\section{Escape of variable-retention-time cells from a hot screen}

\subsection*{Problem}

A DRAM cell contains one defect that switches at random between two states. In state $g$ the cell holds its charge through the refresh interval; in state $b$ it leaks and loses the bit. The chip is screened at $105\,^\circ\mathrm{C}$ and used at $45\,^\circ\mathrm{C}$. A cell that fails any test is replaced by a sound spare.

\paragraph{Premises.}
\begin{itemize}
\item The switching is a two-state Markov process. The dwell times $\tau_g$ and $\tau_b$ are the mean lengths of a stay in $g$ and in $b$.
\item At each temperature the retention pause is set so that a cell in $g$ passes and a cell in $b$ fails. The state is taken as fixed during one pause, so that a test reads the state at one instant.
\item Before the first test the chip stays at the test temperature until the occupation of the two states is stationary.
\item Cooling after the screen leaves the state unchanged. In use, the first entry into $b$ counts as a failure.
\item Both dwell times follow an Arrhenius law, $\tau_i\propto\exp(E_i/k_BT)$ with $i=g,b$.
\end{itemize}

\paragraph{Data.} Superscripts H and U mark the screening and the use temperature. The model cell has the assumed dwell times $\tau_g^{H}=40$ min and $\tau_b^{H}=10$ min and the assumed activation energies $E_g=1.0$ eV and $E_b=0.9$ eV. The screen consists of $m=12$ tests spaced by $D=10$ min.

\paragraph{Questions.}
\begin{enumerate}
\item[(a)] Find the probability that the cell passes all $m$ tests at $105\,^\circ\mathrm{C}$. Compare it with the same schedule carried out at $45\,^\circ\mathrm{C}$.
\item[(b)] Find the lowest escape probability that any set of tests within the same time window at $105\,^\circ\mathrm{C}$ can reach.
\item[(c)] Find the probability that the cell escapes the hot screen of part (a) and then fails within the first $200$ h of use.
\item[(d)] A chip has many such cells, with one defect each. Their values of $\tau_g^{U}$ are spread log-uniformly, with an assumed density of $n=50$ defects per unit of $\ln\tau_g^{U}$, over 7 decades upward from an assumed lower end $\tau_1=1$ h. All share the above $E_g$ and the above ratio $\tau_b^{H}/\tau_g^{H}$. The chip is watched continuously at $105\,^\circ\mathrm{C}$ for the window of part (b). How many new failures are expected within 1000 h and within 10000 h of use? How long must the hot screen last to keep the expected number within 10000 h down to 10?
\end{enumerate}

\subsection*{Solution}

\paragraph{Relaxation of the two-state defect.} Let $P(t)$ be the probability of state $g$. The defect leaves $g$ at the rate $1/\tau_g$ and returns at the rate $1/\tau_b$, so
\begin{equation}
\frac{dP}{dt}=-\frac{P}{\tau_g}+\frac{1-P}{\tau_b}.
\end{equation}
Setting the derivative to zero gives the stationary occupation, and the coefficient of $P$ gives the relaxation rate:
\begin{equation}
p_g=\frac{\tau_g}{\tau_g+\tau_b},\qquad
\frac1\tau=\frac1{\tau_g}+\frac1{\tau_b}.
\end{equation}
A cell known to be in $g$ at $t=0$ has $P(0)=1$. Its probability of being in $g$ a time $D$ later is therefore
\begin{equation}
P_{gg}(D)=p_g+(1-p_g)\,e^{-D/\tau}.
\end{equation}

\paragraph{Passing $m$ tests.} The first test is passed with probability $p_g$. A pass shows that the cell is in $g$ at that instant. By the Markov property the earlier history then has no further influence, and each of the remaining $m-1$ tests is passed with the conditional probability $P_{gg}(D)$. The escape probability is
\begin{equation}
P_m=p_g\left[p_g+(1-p_g)\,e^{-D/\tau}\right]^{m-1}.
\end{equation}
For $D\gg\tau$ the tests become independent and $P_m\to p_g^{\,m}$. For $D\ll\tau$ at fixed $m$ they all read the same state and $P_m\to p_g$.

\paragraph{(a) Hot and cold schedules.} The absolute temperatures are $T_H=378.15$ K and $T_U=318.15$ K. Between them the dwell times grow by the factors
\begin{equation}
A_i=\frac{\tau_i^{U}}{\tau_i^{H}}
=\exp\left[\frac{E_i}{k_B}\left(\frac1{T_U}-\frac1{T_H}\right)\right],
\end{equation}
which gives $A_g=326$ and $A_b=183$. The quantities in the escape formula are then as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $105\,^\circ\mathrm{C}$ & $45\,^\circ\mathrm{C}$\\
\hline
$\tau_g$ & 40 min & 217 h\\
$\tau_b$ & 10 min & 30.5 h\\
$\tau$ & 8 min & 26.7 h\\
$p_g$ & 0.800 & 0.877\\
$P_{gg}(D)$ & 0.8573 & 0.99924\\
$P_m$ & 0.147 & 0.870\\
\hline
\end{tabular}
\end{center}

For the hot screen the last line reads
\begin{equation}
P_m^{H}=0.800\times(0.8573)^{m-1}=0.147.
\end{equation}
The same schedule at the use temperature lets the defect escape with probability $0.870$. There the spacing $D$ is much shorter than $\tau$, and the later tests mostly repeat the reading of the first.

\paragraph{(b) Continuous watching.} The tests span the window $T_s=(m-1)D=110$ min. Let their spacing shrink at fixed $T_s$. From the definitions of $p_g$ and $\tau$,
\begin{equation}
\frac{1-p_g}{\tau}
=\frac{\tau_b}{\tau_g+\tau_b}\,\frac{\tau_g+\tau_b}{\tau_g\tau_b}
=\frac1{\tau_g},
\end{equation}
so that $P_{gg}(D)=1-D/\tau_g+O(D^2)$. With $m-1=T_s/D$ factors,
\begin{equation}
P_m\;\longrightarrow\;P_c=p_g\,e^{-T_s/\tau_g}\qquad(D\to0).
\end{equation}
This is the probability of starting in $g$ and staying there throughout the window. A cell that does so passes every set of tests placed inside the window. Hence $P_c$ is a lower bound for all of them, and continuous watching attains it. At the screening temperature
\begin{equation}
P_c^{H}=0.800\times\exp\left(-\frac{110\ \mathrm{min}}{40\ \mathrm{min}}\right)=0.0511.
\end{equation}
The difference between $0.147$ and $0.0511$ comes from cells that visit $b$ between two tests and are back in $g$ at each reading.

The bound also shows how little more tests can do in the cold. At $45\,^\circ\mathrm{C}$ the same window gives $P_c^{U}=0.8697$, while a single test gives $p_g^{U}=0.8771$. Every schedule that starts with the first test and stays inside the window lies between these two values.

\paragraph{(c) Escape followed by failure in use.} A cell that passes the last test is in $g$ and enters use in that state. The probability of remaining in $g$ for a use time $T_u$ is $\exp(-T_u/\tau_g^{U})$. The joint probability of escape and failure is therefore
\begin{equation}
P_f=P_m^{H}\left[1-e^{-T_u/\tau_g^{U}}\right].
\end{equation}
With $T_u=200$ h and $\tau_g^{U}=217$ h the bracket is $0.601$, and
\begin{equation}
P_f=0.147\times0.601=0.0885.
\end{equation}
If the schedule were run at $45\,^\circ\mathrm{C}$ instead, the same bracket would multiply $P_m^{U}$, and the result would be $0.523$.

\paragraph{(d) A log-uniform population.} Write $\theta=\tau_g^{U}$ for the dwell time in use. During the screen the same defect has $\tau_g^{H}=\theta/A_g$. Continuous watching for $T_s$ then leaves it in place with probability
\begin{equation}
p_g^{H}\,e^{-A_gT_s/\theta}.
\end{equation}
The screen acts on the exponential as a use time $T_e=A_gT_s$ would. Since the ratio $\tau_b^{H}/\tau_g^{H}$ is common to all defects, so is $p_g^{H}$. The number of defects in $d\theta$ is $n\,d\theta/\theta$, and the expected number of new failures within the use time $T_u$ is
\begin{equation}
N(T_u)=n\,p_g^{H}\int_{\tau_1}^{\tau_2}
e^{-T_e/\theta}\left(1-e^{-T_u/\theta}\right)\frac{d\theta}{\theta},
\end{equation}
where $\tau_2$ is the upper end of the range. Substitute $u=1/\theta$, for which $d\theta/\theta$ becomes $du/u$ after the limits are put in ascending order, and extend the range to $0<u<\infty$. Differentiation with respect to $T_u$ removes the factor $1/u$:
\begin{equation}
\frac{dN}{dT_u}=n\,p_g^{H}\int_0^\infty e^{-(T_e+T_u)u}\,du
=\frac{n\,p_g^{H}}{T_e+T_u}.
\end{equation}
Since $N(0)=0$, integration yields
\begin{equation}
N(T_u)=n\,p_g^{H}\,\ln\left(1+\frac{T_u}{A_gT_s}\right).
\end{equation}

The extension of the range adds two positive pieces. For $u<1/\tau_2$ the integrand is at most $T_u$, so this piece is at most $T_u/\tau_2$. For $u>1/\tau_1$ the integrand is at most $\tau_1e^{-T_eu}$, so this piece is at most $(\tau_1/T_e)\,e^{-T_e/\tau_1}$. Multiplied by $n\,p_g^{H}$, the two bounds add up to 0.040 failures for $T_u=10000$ h.

The equivalent use time of the screen is
\begin{equation}
T_e=A_gT_s=326\times110\ \mathrm{min}=598\ \mathrm{h},
\end{equation}
and $n\,p_g^{H}=40$. The expected numbers of new failures are
\begin{align}
N(1000\ \mathrm{h})&=39.3,\\
N(10000\ \mathrm{h})&=115.
\end{align}
For $T_e\ll T_u\ll\tau_2$ the result becomes $n\,p_g^{H}\ln(T_u/T_e)$. New failures then accumulate as the logarithm of the use time, with $n\,p_g^{H}\ln 10=92.1$ failures per decade. For $T_u\ll T_e$ they grow linearly, as $n\,p_g^{H}T_u/T_e$.

To hold the expected number at $N^*=10$ within $T_u=10000$ h, solve the logarithmic law for the screening time:
\begin{equation}
T_s^*=\frac{T_u}{A_g\left[\exp\left(N^*/n\,p_g^{H}\right)-1\right]}
=108\ \mathrm{h}.
\end{equation}

The expected numbers of new failures within 1000 h and within 10000 h of use are compared as functions of the duration $T_s$ of the continuous hot screen, for $n=50$, $p_g^{H}=0.800$ and screening and use temperatures of $105\,^\circ\mathrm{C}$ and $45\,^\circ\mathrm{C}$. Both curves start to the left of the window of part (b) and fall as the screen is lengthened. The curve for the shorter use time meets the target $N^*=10$ at 10.8 h, the one for the longer use time only at 108 h.

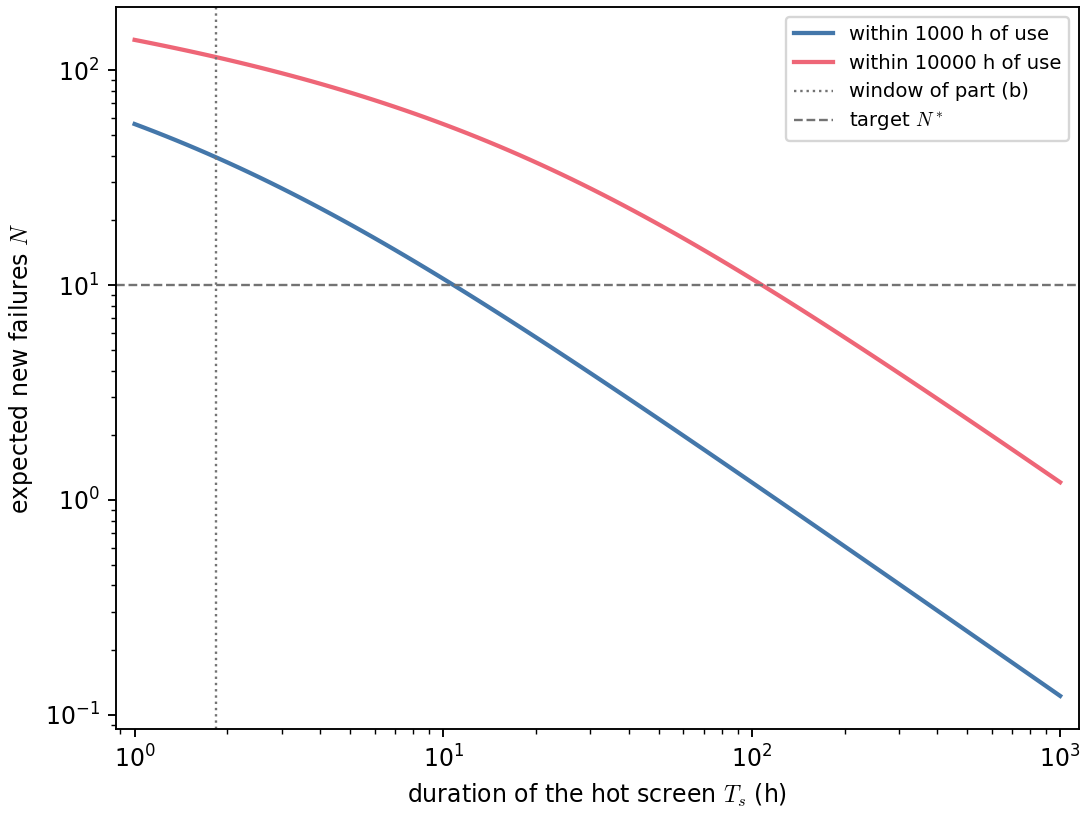

\paragraph{Results for the model.} The hot schedule lets the single defect escape with probability $0.147$, against $0.870$ for the same schedule at the use temperature. Continuous watching in the hot window lowers the escape probability to $0.0511$. Escape from the hot schedule followed by failure within 200 h of use has probability $0.0885$. For the log-uniform population, a continuous hot screen of 108 h meets the target of 10 new failures within 10000 h.